## Dose ceiling when HCl etches the surface during PH₃ doping

Phosphine supplies phosphorus to a silicon surface while hydrogen chloride in the same gas removes silicon from it. Diffusion carries phosphorus inward, and the etch carries away the layer in which phosphorus is most concentrated. The retained dose then has an upper limit, which is derived here together with the full approach to it.

### Premises and conventions

1. The problem is one-dimensional. The coordinate $z$ is fixed in the crystal and points into the silicon. The surface lies at $z=0$ at time $t=0$, and the silicon is treated as infinitely deep.
2. The etch starts at $t=0$ and moves the surface inward at constant speed $v>0$, so that the surface lies at $z=vt$. Etched silicon takes its phosphorus with it.
3. Inside the crystal, phosphorus obeys Fick's law with a constant diffusivity $D$. There are no sources or sinks in the bulk.
4. The gas holds the concentration just inside the moving surface at the constant value $C_s$ for all $t>0$.
5. The silicon contains no phosphorus at $t=0$, and the concentration and its gradient vanish at great depth.

The depth below the moving surface is $x=z-vt$. The concentration at that depth is $C(x,t)$, and the retained dose per unit area is

$$Q(t)=\int_0^\infty C(x,t)\,dx .$$

### Diffusion equation in the frame of the surface

Let $c(z,t)=C(z-vt,t)$ be the same concentration expressed in crystal coordinates. Fick's law and conservation of phosphorus give $\partial c/\partial t=D\,\partial^2c/\partial z^2$. By the chain rule,

$$\left.\frac{\partial c}{\partial t}\right|_z=\frac{\partial C}{\partial t}-v\frac{\partial C}{\partial x},\qquad \frac{\partial^2 c}{\partial z^2}=\frac{\partial^2 C}{\partial x^2}.$$

Therefore

$$\frac{\partial C}{\partial t}=D\frac{\partial^2 C}{\partial x^2}+v\frac{\partial C}{\partial x}. \tag{1}$$

The plus sign expresses that, seen from the surface, the crystal moves towards $x=0$ at speed $v$.

Integrating (1) over all depths, with $C$ and its gradient zero at infinity, gives the dose balance

$$\frac{dQ}{dt}=-D\left.\frac{\partial C}{\partial x}\right|_{x=0}-vC_s. \tag{2}$$

The first term is the supply from the gas, and the second is the loss with the etched silicon.

### The stationary profile

A stationary profile $C_\infty(x)$ satisfies $DC_\infty''+vC_\infty'=0$. One integration gives $DC_\infty'+vC_\infty=\text{const}$. The constant is zero because both terms vanish at great depth. With $C_\infty(0)=C_s$,

$$C_\infty(x)=C_s\,e^{-vx/D},\qquad Q_\infty=\int_0^\infty C_\infty\,dx=\frac{C_sD}{v}. \tag{3}$$

It remains to show that the profile which starts from zero tends to $C_\infty$, and how fast.

### The time-dependent profile

Define the dimensionless variables

$$\xi=\frac{vx}{D},\qquad \theta=\frac{v^2t}{D},\qquad w=\frac{C}{C_s}.$$

Equation (1) and its conditions become

$$w_\theta=w_{\xi\xi}+w_\xi,\qquad w(0,\theta)=1,\qquad w(\xi,0)=0\ \ (\xi>0), \tag{4}$$

where subscripts denote partial derivatives. No parameter is left in (4). The depth scale is thus $D/v$, and the time scale is $D/v^2$.

Two solutions of the differential equation are built from the function

$$E(\zeta,\theta)=\operatorname{erfc}\!\left(\frac{\zeta}{2\sqrt\theta}\right).$$

Direct differentiation gives

$$E_\theta=E_{\zeta\zeta}=\frac{\zeta}{2\sqrt\pi\,\theta^{3/2}}\,e^{-\zeta^2/4\theta},$$

so $E$ solves the ordinary diffusion equation.

**First solution.** Put $w=E(\xi+\theta,\theta)$. Then $w_\theta=E_\theta+E_\zeta=E_{\zeta\zeta}+E_\zeta=w_{\xi\xi}+w_\xi$, as required.

**Second solution.** Put $w=e^{-\xi}u(\xi,\theta)$. Then

$$w_{\xi\xi}+w_\xi=e^{-\xi}\left[(u_{\xi\xi}-2u_\xi+u)+(u_\xi-u)\right]=e^{-\xi}(u_{\xi\xi}-u_\xi),$$

so $u$ must satisfy $u_\theta=u_{\xi\xi}-u_\xi$. The choice $u=E(\xi-\theta,\theta)$ does so, because $u_\theta=E_\theta-E_\zeta=E_{\zeta\zeta}-E_\zeta$.

Half the sum of the two solutions is

$$w(\xi,\theta)=\frac12\left[\operatorname{erfc}\!\left(\frac{\xi+\theta}{2\sqrt\theta}\right)+e^{-\xi}\operatorname{erfc}\!\left(\frac{\xi-\theta}{2\sqrt\theta}\right)\right]. \tag{5}$$

At $\xi=0$ the identity $\operatorname{erfc}(-p)=2-\operatorname{erfc}(p)$ makes the bracket equal to 2, so $w=1$. For fixed $\xi>0$ and $\theta\to0^+$, both arguments tend to $+\infty$ and $w\to0$. At great depth $w$ and $w_\xi$ vanish. All conditions are met.

### Monotonic approach and uniqueness

Write $a=(\xi+\theta)/(2\sqrt\theta)$ and $b=(\xi-\theta)/(2\sqrt\theta)$. Since $a^2-b^2=\xi$, one has $e^{-\xi}e^{-b^2}=e^{-a^2}$. Differentiating (5) therefore gives

$$w_\theta=-\frac{e^{-a^2}}{\sqrt\pi}\,(a_\theta+b_\theta).$$

With $a+b=\xi/\sqrt\theta$, the sum of derivatives is $a_\theta+b_\theta=-\xi/(2\theta^{3/2})$, and

$$w_\theta=\frac{\xi}{2\sqrt\pi\,\theta^{3/2}}\exp\!\left[-\frac{(\xi+\theta)^2}{4\theta}\right]>0\qquad(\xi>0). \tag{6}$$

The concentration at every fixed depth below the moving surface rises with time. As $\theta\to\infty$ at fixed $\xi$, the first complementary error function in (5) tends to 0 and the second to 2. Hence

$$w(\xi,\theta)\to e^{-\xi},\qquad 0<w(\xi,\theta)<e^{-\xi}\quad(\xi>0,\ \theta>0). \tag{7}$$

This is the stationary profile of (3), approached from below.

Solution (5) is unique among profiles that decay with their gradients at great depth, fast enough for the integrals below to exist, and that tend to the initial profile in mean square. Solution (5) belongs to this class: it is bounded by $e^{-\xi}$ and tends to zero at each $\xi>0$, so dominated convergence gives $\int w^2d\xi\to0$ as $\theta\to0^+$. Let $d$ be the difference of two such solutions. Then $d(0,\theta)=0$, and multiplying its equation by $d$ and integrating by parts gives

$$\frac12\frac{d}{d\theta}\int_0^\infty d^{\,2}\,d\xi=-\int_0^\infty d_\xi^{\,2}\,d\xi\le0 .$$

The integral of $d^{\,2}$ starts from zero, cannot be negative and cannot grow. It stays zero, so the two solutions coincide.

### The retained dose as a function of time

Let $q=Q/Q_\infty=\int_0^\infty w\,d\xi$ be the dose in units of $C_sD/v$. In these units the balance (2) reads $dq/d\theta=-w_\xi(0,\theta)-1$. Differentiating (5) with respect to depth, again with $e^{-\xi}e^{-b^2}=e^{-a^2}$, gives

$$-w_\xi=\frac{e^{-a^2}}{\sqrt{\pi\theta}}+\frac12e^{-\xi}\operatorname{erfc}(b).$$

At the surface $a=\sqrt\theta/2$ and $b=-\sqrt\theta/2$, so

$$\frac{dq}{d\theta}=\frac{e^{-\theta/4}}{\sqrt{\pi\theta}}-\frac12\operatorname{erfc}\!\left(\frac{\sqrt\theta}{2}\right). \tag{8}$$

Now set

$$\eta=\frac{\sqrt\theta}{2}=\frac v2\sqrt{\frac tD},\qquad d\theta=8\eta\,d\eta .$$

Equation (8) becomes

$$\frac{dq}{d\eta}=4\left[\frac{e^{-\eta^2}}{\sqrt\pi}-\eta\operatorname{erfc}\eta\right]. \tag{9}$$

The integral of the first term in the bracket from 0 to $\eta$ is $\tfrac12\operatorname{erf}\eta$. For the second, integration by parts gives

$$\int_0^\eta y\operatorname{erfc}y\,dy=\frac{\eta^2}{2}\operatorname{erfc}\eta+\frac1{\sqrt\pi}\int_0^\eta y^2e^{-y^2}dy
=\frac{\eta^2}{2}\operatorname{erfc}\eta-\frac{\eta e^{-\eta^2}}{2\sqrt\pi}+\frac14\operatorname{erf}\eta .$$

Since $q=0$ at $\eta=0$, the retained dose is

$$\boxed{\,Q(t)=\frac{C_sD}{v}\left[\operatorname{erf}\eta+\frac{2\eta}{\sqrt\pi}e^{-\eta^2}-2\eta^2\operatorname{erfc}\eta\right],\qquad \eta=\frac v2\sqrt{\frac tD}\,} \tag{10}$$

### Why the limit is a ceiling

The bracket in (9) can be written as an integral with a positive integrand:

$$\frac{e^{-\eta^2}}{\sqrt\pi}-\eta\operatorname{erfc}\eta=\frac2{\sqrt\pi}\int_\eta^\infty(y-\eta)e^{-y^2}dy>0. \tag{11}$$

The dose therefore rises at all times. Its limit follows from (10): as $\eta\to\infty$, $\operatorname{erf}\eta\to1$ and the other two terms vanish. Thus $q\to1$ from below, and

$$Q(t)<\frac{C_sD}{v}\quad\text{for every finite }t. \tag{12}$$

A second bound comes from the undisturbed source. Differentiating (9) gives $d^2q/d\eta^2=-4\operatorname{erfc}\eta$, which lies between $-4$ and 0 for $\eta\ge0$. The initial slope is $4/\sqrt\pi$. Integrating twice yields, for $\eta>0$,

$$\frac{4\eta}{\sqrt\pi}-2\eta^2<q<\frac{4\eta}{\sqrt\pi}.$$

Restoring dimensions gives

$$2C_s\sqrt{\frac{Dt}{\pi}}-\frac12C_svt<Q(t)<2C_s\sqrt{\frac{Dt}{\pi}}. \tag{13}$$

The right-hand side is the dose $Q_0(t)$ without etching, which is the limit of (10) for $v\to0$ at fixed $t$. The etch removes the amount $C_svt$ by time $t$, yet lowers the retained dose by less than half of it. The steeper gradient at the receding surface draws additional phosphorus from the gas and makes up the rest.

The ratio of the doses with and without etching is $Q/Q_0=\sqrt\pi\,q/(4\eta)$. Because $q$ is concave in $\eta$ and starts from zero, $q/\eta$ falls as $\eta$ grows. At fixed $C_s$, $D$ and $t$, a faster etch therefore leaves a smaller dose.

### How long saturation takes

The missing fraction $1-q$ is the integral of (9) from $\eta$ to infinity. Inserting (11) and exchanging the order of integration gives

$$1-q=\frac4{\sqrt\pi}\int_\eta^\infty(y-\eta)^2e^{-y^2}dy
=\frac{4e^{-\eta^2}}{\sqrt\pi}\int_0^\infty r^2e^{-r^2-2\eta r}dr, \tag{14}$$

where $y=\eta+r$. Dropping the factor $e^{-2\eta r}\le1$ leaves the integral $\int_0^\infty r^2e^{-r^2}dr=\sqrt\pi/4$. Since $\eta^2=v^2t/(4D)$,

$$1-\frac{Q(t)}{Q_\infty}\le\exp\!\left(-\frac{v^2t}{4D}\right). \tag{15}$$

For large $\eta$, the substitution $r=p/(2\eta)$ turns the last integral in (14) into

$$\frac1{8\eta^3}\int_0^\infty p^2e^{-p-p^2/4\eta^2}dp\ \to\ \frac{2}{8\eta^3}=\frac1{4\eta^3},$$

in the sense that the ratio of the two sides tends to 1. Hence

$$1-\frac{Q(t)}{Q_\infty}\sim\frac{e^{-\eta^2}}{\sqrt\pi\,\eta^3}. \tag{16}$$

The unit of time is $D/v^2$, while the exponential factor in the late approach has the time constant $4D/v^2$. Equation (10) gives these values:

| $v^2t/D$ | $\eta$ | $Q/Q_\infty$ | $Q/Q_0$ |
|---|---|---|---|
| 1/4 | 1/4 | 0.451 | 0.799 |
| 1 | 1/2 | 0.720 | 0.638 |
| 4 | 1 | 0.943 | 0.418 |
| 9 | 3/2 | 0.992 | 0.293 |

### Supply and loss at saturation

For the stationary profile, the inward diffusion flux at the surface is $-DC_\infty'(0)=vC_s$. It equals the rate at which the etch removes phosphorus, so the right-hand side of (2) is zero. The gas continues to supply phosphorus although the dose no longer grows. Integrating (2) gives the total amount taken up from the gas by time $t$:

$$U(t)=Q(t)+C_svt. \tag{17}$$

The first term is bounded by $C_sD/v$, and the second grows without limit. Lengthening the process beyond saturation therefore consumes silicon and phosphorus without raising the ceiling. The ceiling itself can be raised through a larger $C_s$, a larger $D$ or a smaller $v$. Halving $v$ doubles the ceiling and makes the time scale four times as long.

### Numerical illustration: PH₃ with HCl at 1000 °C

Consider a model silicon surface doped from PH₃ with added HCl at 1000 °C for 3600 s. The following parameters are assumed for this temperature and gas mixture:

- surface concentration $C_s$ = 5 × 10¹⁸ cm$^{-3}$,
- constant phosphorus diffusivity $D$ = 1.5 × 10⁻¹⁴ cm$^2$/s,
- etch speed $v$ = 0.03 nm/s.

The results belong to this model.

**Scales and ceiling.** The decay length of the stationary profile is $D/v$ = 50 nm, and the time scale is $D/v^2$ = 1670 s. The ceiling is

$Q_\infty=C_sD/v$ = 2.50 × 10¹³ cm$^{-2}$.

**Dose after the process.** The dimensionless parameter is $\eta=\tfrac v2\sqrt{t/D}$ = 0.735. Equation (10) gives $Q/Q_\infty$ = 0.862, hence a retained dose of 2.15 × 10¹³ cm$^{-2}$. Without the etch, the same surface concentration and time would give $Q_0$ = 4.15 × 10¹³ cm$^{-2}$, which exceeds the ceiling.

**Phosphorus balance.** The surface has receded by $vt$ = 108 nm. The etched silicon has carried away $C_svt$ = 5.40 × 10¹³ cm$^{-2}$, more than the wafer retains. By (17), the total uptake from the gas is 7.55 × 10¹³ cm$^{-2}$.

**Longer process.** Doubling the time raises the retained dose to 2.38 × 10¹³ cm$^{-2}$, still below the ceiling. Solving (10) for $Q/Q_\infty$ = 0.95 gives a process time of 7150 s. In this model, no extension of the process at the same $C_s$, $D$ and $v$ brings the retained dose to 2.50 × 10¹³ cm$^{-2}$ in finite time.

How far can a longer process raise the retained dose? The plot shows the dose with and without the etch against process time, both on logarithmic axes, for fixed $C_s$ = 5 × 10¹⁸ cm$^{-3}$, $D$ = 1.5 × 10⁻¹⁴ cm$^2$/s and, in the etched case, $v$ = 0.03 nm/s. The two curves nearly coincide at short times; later the dose without etching keeps rising as $\sqrt t$ and crosses the ceiling, while the dose with etching levels off towards it from below.

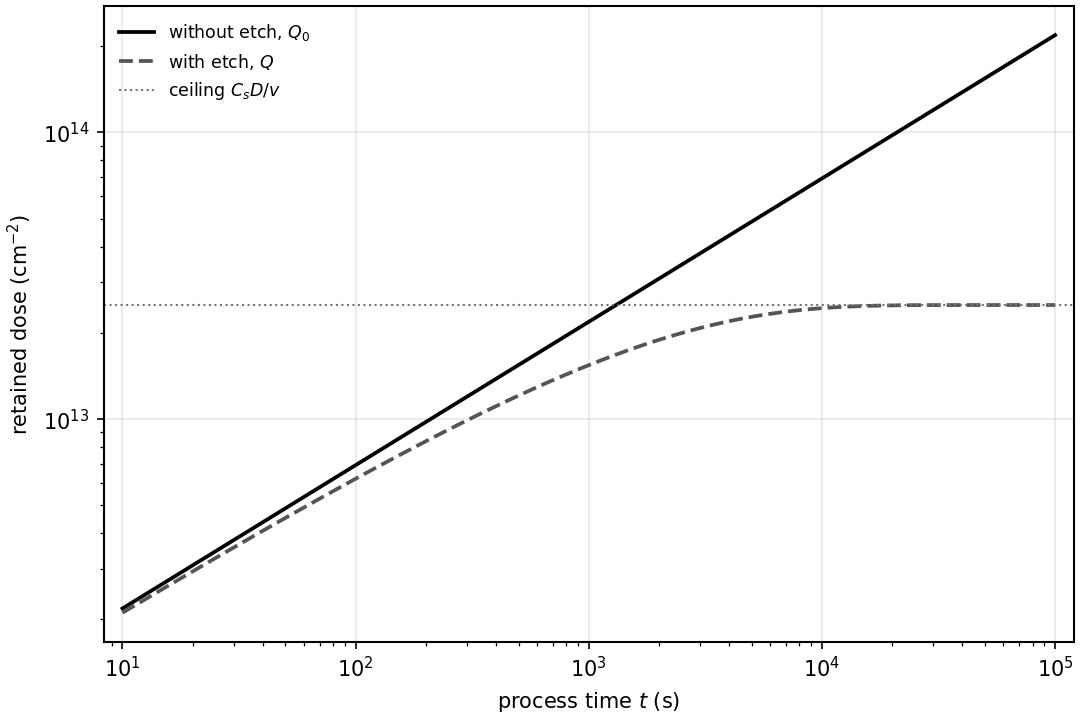

